# Third-law enthalpy and its signature of a pressure-scale error

## 1. Premises and conventions

The process is the evaporation of one mole of atoms,

$$\mathrm{Ge(cond)}\;\rightleftharpoons\;\mathrm{Ge(g)} .$$

- Subscripts: c for the condensed phase, g for the monatomic vapour. The symbol $\Delta$ means g minus c.
- The vapour is an ideal gas in equilibrium with a pure condensed phase. Its partial pressure is $p$.
- The molar Gibbs energy of the condensed phase is taken as independent of pressure.
- The standard pressure is $p^\circ=$ 100 kPa and the reference temperature is $T_0=$ 298.15 K.
- $\Delta H_0$ is the standard enthalpy of evaporation at $T_0$. It refers to the phase that is condensed at $T_0$, the solid, even when the measurement is made over the liquid.
- For each phase the thermal function is

$$\Phi(T)=-\frac{G^\circ(T)-H^\circ(T_0)}{T}. \tag{1}$$

- All atoms are given one mass $m$. Nuclear-spin entropy is taken as equal in both phases and left out of both.
- A pressure-scale error is a factor $f>0$, the same at every temperature: the recorded pressure is $p_m=fp$.

## 2. The third-law formula

At equilibrium the molar Gibbs energies of the two phases are equal. For the ideal vapour at pressure $p$,

$$G_g=G_g^\circ(T)+RT\ln\frac{p}{p^\circ}.$$

Setting this equal to $G_c^\circ(T)$ gives

$$\Delta G^\circ(T)=-RT\ln\frac{p}{p^\circ}. \tag{2}$$

The difference of definition (1) between the phases is

$$\Delta G^\circ(T)=\Delta H_0-T\,\Delta\Phi(T). \tag{3}$$

Equate (2) and (3) and solve for the enthalpy:

$$\boxed{\Delta H_0=T\left[\Delta\Phi(T)-R\ln\frac{p}{p^\circ}\right]} \tag{4}$$

One pressure at one temperature thus gives one value of $\Delta H_0$, provided $\Delta\Phi$ is known.

**Change of standard pressure.** Replace $p^\circ$ by $p'$. The vapour's standard Gibbs energy rises by $RT\ln(p'/p^\circ)$, so $\Delta\Phi$ falls by $R\ln(p'/p^\circ)$. The term $-R\ln(p/p')$ exceeds $-R\ln(p/p^\circ)$ by the same amount. The bracket in (4) is unchanged. Hence $\Delta\Phi$ and the pressure ratio must use the same standard pressure.

## 3. Where $\Delta\Phi$ comes from

Since $G^\circ=H^\circ-TS^\circ$, definition (1) is also

$$\Phi(T)=S^\circ(T)-\frac{H^\circ(T)-H^\circ(T_0)}{T}. \tag{5}$$

The entropy must be absolute. This is where the third law enters: the entropy of the ordered solid is set to zero at $T=0$.

### Condensed phase

Up to $T_0$ the model solid has the Debye heat capacity, with no distinction between constant pressure and constant volume. One oscillator of reduced frequency $x=h\nu/k_BT_0$ has, by integration of heat capacity over temperature from $T=0$, the entropy $k_Bs(x)$ at $T_0$, with

$$s(x)=\int_x^\infty\frac{y\,e^y}{(e^y-1)^2}\,dy=\frac{x}{e^x-1}-\ln(1-e^{-x}). \tag{6}$$

Differentiating the right side gives $-x\,e^x/(e^x-1)^2$, and the right side vanishes as $x\to\infty$. This proves (6).

A mole has $3N_A$ oscillators. Their Debye distribution is $3x^2/u^3$ on $0<x<u$, with $u=\theta_D/T_0$. Therefore

$$S_0=\frac{9R}{u^3}\int_0^u x^2 s(x)\,dx. \tag{7}$$

Above $T_0$ the model has a constant heat capacity $C$, the same for solid and liquid. It melts at $T_f$ with enthalpy of fusion $L$. For $T>T_f$,

$$H_c(T)-H_c(T_0)=C(T-T_0)+L,$$

$$S_c(T)=S_0+C\ln\frac{T}{T_0}+\frac{L}{T_f}.$$

The last term is the entropy of fusion, since the phases have equal Gibbs energy at $T_f$. Insert both lines in (5):

$$\Phi_c=S_0+C\left[\ln\frac{T}{T_0}-1+\frac{T_0}{T}\right]+L\left(\frac1{T_f}-\frac1T\right). \tag{8}$$

Melting is thereby contained in $\Phi_c$, and (4) still returns the enthalpy relative to the solid at $T_0$.

### Vapour

The partition function of one atom in volume $V$ is

$$z=V\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}q(T),\qquad q(T)=\sum_j g_j e^{-\theta_j/T}.$$

Here $g_j$ and $k_B\theta_j$ are the degeneracies and energies of the electronic levels, counted from the lowest. The first factor is the Gaussian integral over momentum divided by $h^3$.

For $N$ identical atoms $A=-k_BT\ln(z^N/N!)$. With Stirling's formula for large $N$, the chemical potential is $\partial A/\partial N=-k_BT\ln(z/N)$. At $p^\circ$ one has $V/N=k_BT/p^\circ$, so per mole

$$G_g^\circ(T)=H_g(0)-RT\ln\left[\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}\frac{k_BT}{p^\circ}\,q(T)\right].$$

The enthalpy is the translational $\tfrac52RT$ plus the mean electronic energy:

$$H_g(T)-H_g(0)=\frac52RT+\frac{R}{q(T)}\sum_jg_j\theta_je^{-\theta_j/T}. \tag{9}$$

Definition (1) gives

$$\Phi_g=R\ln\left[\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}\frac{k_BT}{p^\circ}\,q(T)\right]+\frac{H_g(T_0)-H_g(0)}{T}. \tag{10}$$

The last term moves the enthalpy reference from zero temperature to $T_0$.

## 4. Why a mass spectrometer can carry a constant $f$

Take an effusion cell with number density $n=p/k_BT$ and a small orifice of area $A$. Atoms leave without collisions. An on-axis detector at distance $r$ sees the orifice under the solid angle $A/r^2$.

The velocity distribution in the cell is isotropic. The detector receives the fraction of velocity directions inside that solid angle, with the speed distribution of the cell. The local density is

$$n_b=n\,\frac{A}{4\pi r^2}.$$

Let the ion current be $I=\kappa n_b$, with $\kappa$ independent of temperature. Then

$$p=K\,I\,T,\qquad K=\frac{4\pi r^2k_B}{\kappa A}. \tag{11}$$

If the calibration supplies $K_m$ in place of $K$, the recorded pressure is $p_m=fp$ with $f=K_m/K$. This $f$ is constant because both calibration factors are constant.

## 5. Effect on the third-law enthalpy

Put $p_m=fp$ into the right side of (4) and call the result $H_{\rm III}$:

$$H_{\rm III}(T)=T\left[\Delta\Phi-R\ln\frac{p}{p^\circ}-R\ln f\right].$$

By (4), the first two terms give $\Delta H_0$. Hence

$$\boxed{H_{\rm III}(T)=\Delta H_0-RT\ln f} \tag{12}$$

- For $f<1$ the third-law value is too high and rises with $T$.
- For $f>1$ it is too low and falls with $T$.
- The drift is linear, with slope $-R\ln f$.
- The straight line extrapolates to $\Delta H_0$ at $T=0$. This is an extrapolation of (12), not a measurement at that temperature.

## 6. Effect on the second-law enthalpy

### Local slope

From $\partial G^\circ/\partial T=-S^\circ$,

$$\frac{d(\Delta G^\circ/T)}{d(1/T)}=\Delta G^\circ+T\,\Delta S^\circ=\Delta H(T).$$

With (2) this becomes

$$\Delta H(T)=-R\,\frac{d\ln(p/p^\circ)}{d(1/T)}. \tag{13}$$

Since $\ln p_m=\ln p+\ln f$ and $\ln f$ is constant, the derivative is the same for $p_m$ and $p$. The slope enthalpy is unchanged.

Equation (13) gives the enthalpy at the measuring temperature. Differentiating (3) divided by $T$ yields the reduction to $T_0$:

$$\Delta H(T)=\Delta H_0+T^2\frac{d\Delta\Phi}{dT}. \tag{14}$$

This reduction contains no pressure, so the reduced value is unchanged too.

If $f$ varied with temperature, (13) would gain the term $RT^2\,d\ln f/dT$. For example, leaving the factor $T$ out of (11) makes $f\propto1/T$ and changes the slope enthalpy by $-RT$. The invariance therefore rests on the constancy of $f$.

### Least-squares slope over a finite range

Take $n$ points at distinct temperatures $T_i$, and set

$$x_i=\frac1{T_i},\quad \bar x=\frac1n\sum_ix_i,\quad S=\sum_i(x_i-\bar x)^2,\quad w_i=\frac{x_i-\bar x}{S}.$$

The weights satisfy

$$\sum_iw_i=0,\qquad\sum_iw_ix_i=1,\qquad\sum_iw_i^2=\frac1S. \tag{15}$$

The unweighted least-squares slope of any data $y_i$ against $x_i$ is $\sum_iw_iy_i$. The raw slope enthalpy is therefore

$$h=-R\sum_iw_i\ln\frac{p_{m,i}}{p^\circ}.$$

By (4), $R\ln(p_{m,i}/p^\circ)=\Delta\Phi_i-\Delta H_0x_i+R\ln f$. Inserting this and using (15),

$$h=\Delta H_0-\sum_iw_i\Delta\Phi_i. \tag{16}$$

The term in $\ln f$ has vanished through $\sum_iw_i=0$. The reduction to $T_0$ over the finite range is

$$H_{\rm II}=h+\sum_iw_i\Delta\Phi_i=\Delta H_0. \tag{17}$$

No assumption that $\Delta H$ is constant over the range was needed.

## 7. Reading $f$ from the data

Combine thermal function and pressure at each point:

$$Y_i=\Delta\Phi_i-R\ln\frac{p_{m,i}}{p^\circ}=\frac{H_{\rm III}(T_i)}{T_i}.$$

Dividing (12) by $T_i$ gives a straight line,

$$\boxed{Y_i=\Delta H_0\,x_i-R\ln f} \tag{18}$$

Its slope is $H_{\rm II}$ and its intercept gives the scale factor:

$$\ln f=-\frac{\bar Y-H_{\rm II}\bar x}{R},\qquad \bar Y=\frac1n\sum_iY_i. \tag{19}$$

For data without scatter, the mean of (12) gives the equivalent statement

$$\overline{H_{\rm III}}-H_{\rm II}=-R\,\overline T\ln f,$$

where both bars denote arithmetic means over the points.

**What the signature identifies.** Let the tabulated $\Delta\Phi$ be wrong by a constant $\delta$. Then (12) becomes

$$H_{\rm III}=\Delta H_0+T(\delta-R\ln f).$$

The slope is again unaffected, because $\sum_iw_i\delta=0$. Data of this kind fix the combination $\delta-R\ln f$, not its two parts. An entropy error $\delta$ imitates a scale factor $e^{-\delta/R}$. Assigning the drift to the pressure scale requires a correct $\Delta\Phi$.

## 8. Contrast: an error in the temperature scale

Let the recorded temperature be $T_m=(1+\varepsilon)T$, with constant $\varepsilon$, while $p$ is correct. Work to first order in $\varepsilon$.

**Third law.** Formula (4) is evaluated at $T_m$, but the pressure belongs to $T$:

$$H_{\rm III}=T_m\left[\Delta\Phi(T_m)-\Delta\Phi(T)+\frac{\Delta H_0}{T}\right].$$

Expanding and using (14),

$$H_{\rm III}=\Delta H_0+\varepsilon\left[\Delta H_0+T^2\frac{d\Delta\Phi}{dT}\right]=\Delta H_0+\varepsilon\,\Delta H(T). \tag{20}$$

**Second law.** Since $1/T=(1+\varepsilon)/T_m$, the local slope gives $(1+\varepsilon)\Delta H(T)$. The reduction subtracts $\Delta H(T_m)-\Delta H_0$. With $\Delta C_p=d\Delta H/dT$,

$$H_{\rm II}=\Delta H_0+\varepsilon\left[\Delta H(T)-T\Delta C_p\right]. \tag{21}$$

Both enthalpies now carry the term $\varepsilon\Delta H(T)$. It cancels in their difference:

$$H_{\rm III}-H_{\rm II}=\varepsilon\,T\Delta C_p.$$

If the pressure is formed from (11) with $T_m$, it also acquires the factor $1+\varepsilon$. By (12) this adds $-\varepsilon RT$ to $H_{\rm III}$ and nothing to $H_{\rm II}$. The difference becomes $\varepsilon T(\Delta C_p-R)$.

Agreement of the two enthalpies is thus no test for the common term $\varepsilon\Delta H(T)$. The pressure factor, by contrast, enters their difference in full.

## 9. Scatter and the resolution of $f$

Let the values of $\ln p_{m,i}$ have independent errors of zero mean and standard deviation $\sigma$. Each $Y_i$ then has standard deviation $R\sigma$. The temperatures and $\Delta\Phi_i$ are taken as free of error.

From $H_{\rm II}=\sum_iw_iY_i$ and (15),

$$\sigma(H_{\rm II})=\frac{R\sigma}{\sqrt S}. \tag{22}$$

The intercept is $\sum_i(1/n-\bar xw_i)Y_i$. The cross term in the sum of squared weights vanishes through $\sum_iw_i=0$, so

$$\sigma(\ln f)=\sigma\sqrt{\frac1n+\frac{\bar x^2}{S}}. \tag{23}$$

The mean third-law value has

$$\sigma(\overline{H_{\rm III}})=\frac{R\sigma}{n}\sqrt{\sum_iT_i^2}. \tag{24}$$

Equation (24) describes random scatter alone. The factor $f$ is common to all points, and by (12) it shifts the mean by $-R\,\overline T\ln f$ for any number of points.

## 10. Numerical illustration: germanium between 1400 and 1700 K

**Inputs for $\Phi_c$.** The solid has the compiled Debye temperature of diamond-structure germanium, 373 K (M. Råsander 2015). The model uses it in (7) and obtains $S_0=$ 28.6 J/(mol K). Three parameters are assumed:

- heat capacity $C=$ 25 J/(mol K),
- melting temperature $T_f=$ 1200 K,
- enthalpy of fusion $L=$ 35 kJ/mol.

In this model the source is liquid at all four measuring temperatures.

**Inputs for $\Phi_g$.** The atomic mass is 72.63 amu. Three electronic levels are assumed, with degeneracies 1, 3 and 5 and $\theta_j=0$, 800 K and 2000 K.

**Readings.** The four pressures below are made-up mass-spectrometer readings, already converted by (11). Columns three and four follow from (8), (10) and (4). The last column adds $RT\ln f$, with the $f$ found below.

| $T$ / K | $p_m$ / Pa | $\Delta\Phi$ / J/(mol K) | $H_{\rm III}$ / kJ/mol | $H_{\rm III}+RT\ln f$ / kJ/mol |
|---|---|---|---|---|
| 1400 | 0.0137 | 138.48 | 377.82 | 369.41 |
| 1500 | 0.0911 | 136.91 | 378.83 | 369.81 |
| 1600 | 0.495 | 135.53 | 379.36 | 369.74 |
| 1700 | 2.25 | 134.30 | 379.58 | 369.36 |

**Second law.** The raw slope enthalpy is $h=$ 336.5 kJ/mol. The reduction $\sum_iw_i\Delta\Phi_i$ is 33.1 kJ/mol. Their sum is

$H_{\rm II}=$ 369.6 kJ/mol.

**Third law.** The uncorrected values rise from point to point, as (12) requires for $f<1$. Their mean is 378.9 kJ/mol, which is 9.3 kJ/mol above $H_{\rm II}$.

**Scale factor.** Equation (19) gives $\ln f=$ −0.723 and $f=$ 0.485. If the whole intercept is assigned to the pressure scale, the recorded pressures must be divided by this $f$. The correction reduces the spread of the third-law values to less than half.

The plot below shows the third-law values before and after correction, with the line (12) drawn for the fitted $H_{\rm II}=$ 369.6 kJ/mol and $f=$ 0.485. The uncorrected values lie close to the rising line, which extrapolates to $H_{\rm II}$ at $T=0$. The corrected values scatter about the horizontal line at $H_{\rm II}$.

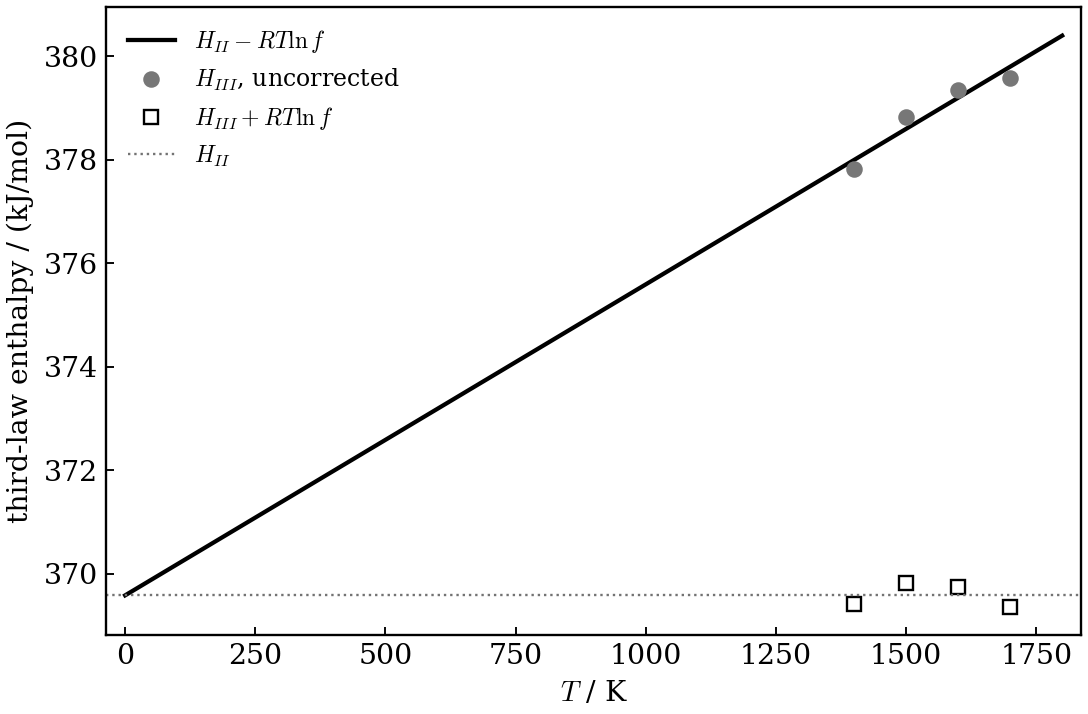

**Resolution.** For an assumed scatter $\sigma=$ 0.02 in $\ln p_m$:

- (22) gives $\sigma(H_{\rm II})=$ 1.77 kJ/mol,
- (23) gives $\sigma(\ln f)=$ 0.138,
- (24) gives $\sigma(\overline{H_{\rm III}})=$ 0.129 kJ/mol.

The magnitude of $\ln f$ exceeds three of its standard deviations. The uncorrected third-law mean has the smaller random error, yet it carries the scale error in full. The second-law value has the larger random error and is free of the scale error.

These enthalpies and this $f$ belong to the model and its made-up readings, not to germanium.